# Asymmetric cost of a dead-time error, inferred from four loss readings

A half-bridge leg of two SiC MOSFETs switches a load current $I$ = 20 A from a supply $V$ = 800 V. Its dissipated energy per switching cycle, $E$, is recorded at four programmed dead times $T$ of one transition. The readings below are made for this exercise and rounded as data are.

| Reading | $T$ (ns) | $E$ (µJ) | Standard uncertainty of $E$ (µJ) |
|---|---|---|---|
| 1 | 20 | 84 | 1 |
| 2 | 35 | 11 | 1 |
| 3 | 140 | 13.1 | 0.2 |
| 4 | 340 | 28.9 | 0.2 |

The energy errors are independent. The actual dead time is $T+s$, where the offset $s$ is the same for all four readings, has best estimate zero and has standard uncertainty $u_s$ = 0.5 ns. The values of $V$, $I$ and the differences between dead times are taken as exact.

**Task.** Find the capacitance per device, the body-diode drop and the best dead time. Then find what an error of 10 ns costs in each direction.

## Model of the transition

The model has these premises:

- Each device has a constant output capacitance $C$, and $I$ is constant during the transition.
- A channel switches instantly and has no voltage drop when on.
- The body diode conducts at a constant drop $V_{sd}$ and stores no charge.
- All loss that does not depend on this dead time is a baseline $E_b$, the same for all readings.

The load current flows out of the switching node. The high-side channel turns off at time zero, and the low-side channel turns on when the dead time ends. In between, $I$ charges one capacitance and discharges the other, so the node voltage $v$ obeys

$$2C\,\frac{dv}{dt}=-I,\qquad v(t)=V-\frac{It}{2C}.$$

The node reaches zero at the ideal dead time

$$t_0=\frac{2CV}{I}.$$

**Loss at turn-on.** Suppose the low-side channel turns on while the node is at voltage $x$. The low-side capacitance loses its energy $Cx^2/2$. The high-side capacitance goes from $V-x$ to $V$, for which the supply delivers $CxV$. Its stored energy rises by $C(Vx-x^2/2)$, so another $Cx^2/2$ is dissipated. The total is $Cx^2$, for either sign of $x$.

**Early by $d$.** For $0\le d\le t_0$ the remaining voltage is $x=Id/(2C)$, and the cost is

$$W_e(d)=\frac{I^2d^2}{4C}.$$

**Late by $d$.** The node first swings below zero. It reaches $-V_{sd}$ after the further time

$$d_*=\frac{2CV_{sd}}{I}.$$

For $d\le d_*$ the diode is still off, $x=-Id/(2C)$, and the cost equals $W_e(d)$. For $d\ge d_*$ the diode dissipates $IV_{sd}(d-d_*)$, and the turn-on dissipates $CV_{sd}^2$. Since $IV_{sd}d_*=2CV_{sd}^2$, the sum is

$$W_l(d)=IV_{sd}\,d-CV_{sd}^2 .$$

**Asymmetry.** Subtraction gives a perfect square:

$$W_e(d)-W_l(d)=C\left(\frac{Id}{2C}-V_{sd}\right)^2,\qquad d_*\le d\le t_0 .$$

The two errors therefore cost the same up to $d_*$, and beyond it the early error costs more.

## Inversion

The first two readings are taken as early, the last two as late by more than $d_*$. The inferred values must confirm this assignment.

With $s=0$, an early reading is

$$E=E_b+C\left(V-\frac{IT}{2C}\right)^2=E_b+CV^2-VIT+\frac{I^2T^2}{4C}.$$

The difference $E_1-E_2$ removes both $E_b$ and $CV^2$. With the abbreviation

$$D=VI(T_2-T_1)-(E_1-E_2),$$

it gives

$$C=\frac{I^2(T_2^2-T_1^2)}{4D}.$$

A late reading is $E=E_b+IV_{sd}(T-t_0)-CV_{sd}^2$, so

$$V_{sd}=\frac{E_4-E_3}{I(T_4-T_3)}.$$

The readings give $D$ = 167 µJ, and from it:

- $C$ = 494 pF
- $V_{sd}$ = 3.95 V
- $t_0$ = 39.5 ns
- $d_*$ = 0.195 ns

Both $T_1$ and $T_2$ lie below $t_0$, and $T_3$ and $T_4$ lie above $t_0+d_*$. The assignment is confirmed.

## How the data errors carry through

Errors are propagated to first order.

**Capacitance.** An offset changes $T_2^2-T_1^2$ to $(T_2+s)^2-(T_1+s)^2$, which is larger by $2(T_2-T_1)s$, and leaves $D$ unchanged. The logarithm of the formula for $C$ then gives

$$\frac{\delta C}{C}=\frac{\delta E_1-\delta E_2}{D}+\frac{2}{T_1+T_2}\,s.$$

With $u_e$ the uncertainty of each early reading,

$$\frac{u(C)}{C}=\sqrt{\frac{2u_e^2}{D^2}+\frac{4u_s^2}{(T_1+T_2)^2}} .$$

This yields $u(C)$ = 9.9 pF. The offset term is the larger of the two.

**Diode drop.** The offset cancels in $T_4-T_3$. With $u_l$ the uncertainty of each late reading,

$$u(V_{sd})=\frac{u_l\sqrt{2}}{I(T_4-T_3)},$$

which is 0.071 V.

**Best programmed dead time.** The setting to program is $T_*=t_0-s$. The offset enters twice, through $C$ and directly:

$$\delta T_*=t_0\,\frac{\delta E_1-\delta E_2}{D}+\left(\frac{2t_0}{T_1+T_2}-1\right)s .$$

The bracket is positive because $T_1$ and $T_2$ are both below $t_0$, and it shrinks as they approach $t_0$. Adding the independent terms in quadrature gives $T_*$ = 39.5 ns with $u(T_*)$ = 0.40 ns.

**Width of the equal-cost band.** $C$ and $V_{sd}$ come from different readings, and $s$ affects $C$ alone, so their errors are independent. Hence

$$\frac{u(d_*)}{d_*}=\sqrt{\left(\frac{u(C)}{C}\right)^2+\left(\frac{u(V_{sd})}{V_{sd}}\right)^2},$$

and $u(d_*)$ = 0.0052 ns. Here $d_*$ is smaller than $u(T_*)$: the optimum is located less sharply than the width within which both directions cost the same.

## A check from the fourth degree of freedom

Four readings determine three unknowns, $C$, $V_{sd}$ and $E_b$, so one test remains. The early and late branches each give a baseline:

$$E_b^{(e)}=E_2-Cw^2,\qquad w=V-\frac{IT_2}{2C},$$

$$E_b^{(l)}=E_3-IV_{sd}T_3+2CVV_{sd}+CV_{sd}^2 .$$

They are 6.86 µJ and 5.17 µJ. Their difference $r=E_b^{(e)}-E_b^{(l)}$ is 1.69 µJ.

Its uncertainty must include the fact that $C$ and $V_{sd}$ come from the same readings. Differentiation with respect to $C$ gives $\partial r/\partial C=-G$, with

$$G=(V+V_{sd})^2-(V-w)^2.$$

Define also

$$g=\frac{GC}{D},\qquad p=\frac{T_3-2C(V+V_{sd})/I}{T_4-T_3}.$$

Inserting $\delta C$ and $\delta V_{sd}$ and collecting each reading's error once yields

$$\delta r=-g\,\delta E_1+(1+g)\,\delta E_2-(1+p)\,\delta E_3+p\,\delta E_4+hs,$$

$$h=I(w+V_{sd})-\frac{2GC}{T_1+T_2}.$$

Therefore

$$u(r)=\sqrt{u_e^2\left[g^2+(1+g)^2\right]+u_l^2\left[(1+p)^2+p^2\right]+h^2u_s^2},$$

which is 1.56 µJ. The magnitude of $r$ is below twice $u(r)$, so by that criterion the readings do not contradict the model.

## Cost of the error and the choice of setting

For a deviation $d$ = 10 ns from the ideal dead time, the inferred parameters give:

| Direction | Cost per transition (µJ) |
|---|---|
| Early, $W_e$ | 20.2 |
| Late, $W_l$ | 0.782 |

The ratio $W_e/W_l$ is 25.9. For the difference $\Delta=W_e-W_l$, write $x=Id/(2C)$. Then

$$\frac{\partial\Delta}{\partial C}=V_{sd}^2-x^2,\qquad \frac{\partial\Delta}{\partial V_{sd}}=-2C(x-V_{sd}),$$

$$u(\Delta)=(x-V_{sd})\sqrt{(x+V_{sd})^2u(C)^2+4C^2u(V_{sd})^2} .$$

The result is $\Delta$ = 19.5 µJ with $u(\Delta)$ = 0.41 µJ.

The deviation $d$ is varied in the plot of the early and late costs, with $I$ = 20 A, $C$ = 494 pF and $V_{sd}$ = 3.95 V held fixed. The two curves coincide up to $d_*$ = 0.195 ns. Beyond it the early cost keeps growing as $d^2$, while the late cost bends over towards a linear rise, so their ratio widens with $d$.

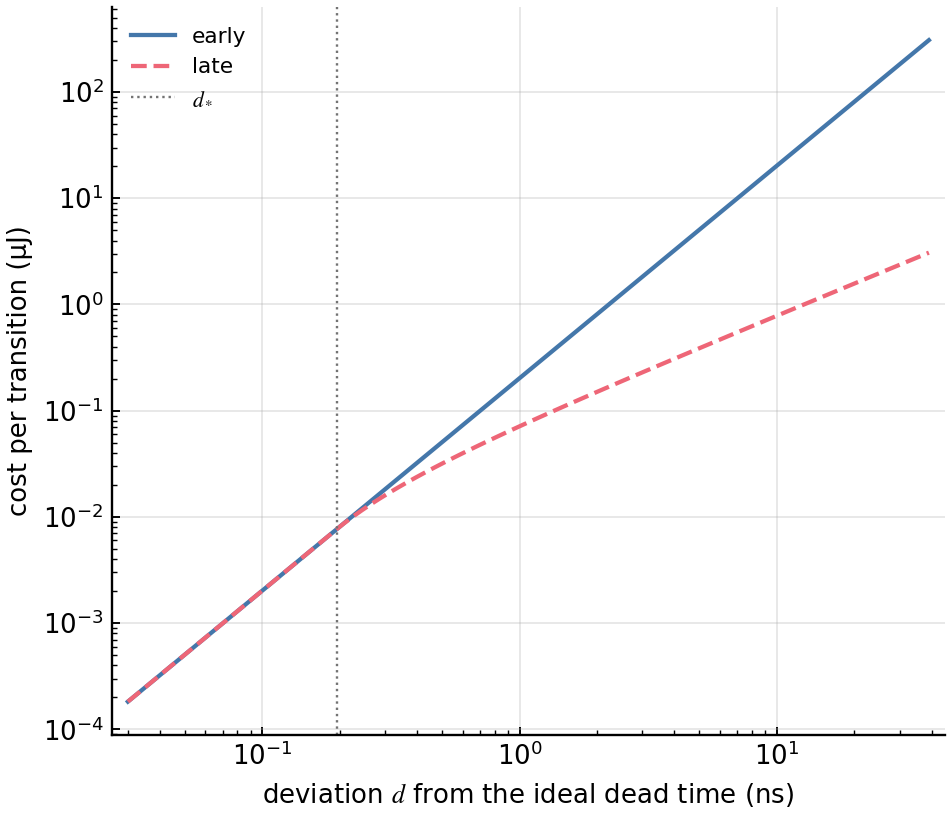

**Where to place the dead time.** Let the actual dead time deviate from its setting by $+j$ or $-j$ with equal probability, where $d_*\le j\le t_0$. If the setting is later than $t_0$ by $b$, with $0\le b\le j$, the mean cost is

$$\overline W(b)=\frac12\left[\frac{I^2(j-b)^2}{4C}+IV_{sd}(j+b)-CV_{sd}^2\right].$$

Setting its derivative to zero gives

$$j-b=\frac{2CV_{sd}}{I}=d_*,\qquad b=j-d_* .$$

The second derivative, $I^2/(4C)$, is positive, so this is the minimum in the stated interval. The best setting lets the early excursion reach $d_*$ and no further. Its mean cost is

$$\overline W(j-d_*)=IV_{sd}\,j-CV_{sd}^2=W_l(j).$$

Without the shift the mean is $[W_e(j)+W_l(j)]/2$, so the shift saves $\Delta/2$. For $j$ = 10 ns the shift is 9.80 ns, and the mean cost falls from 10.5 µJ to 0.782 µJ per transition.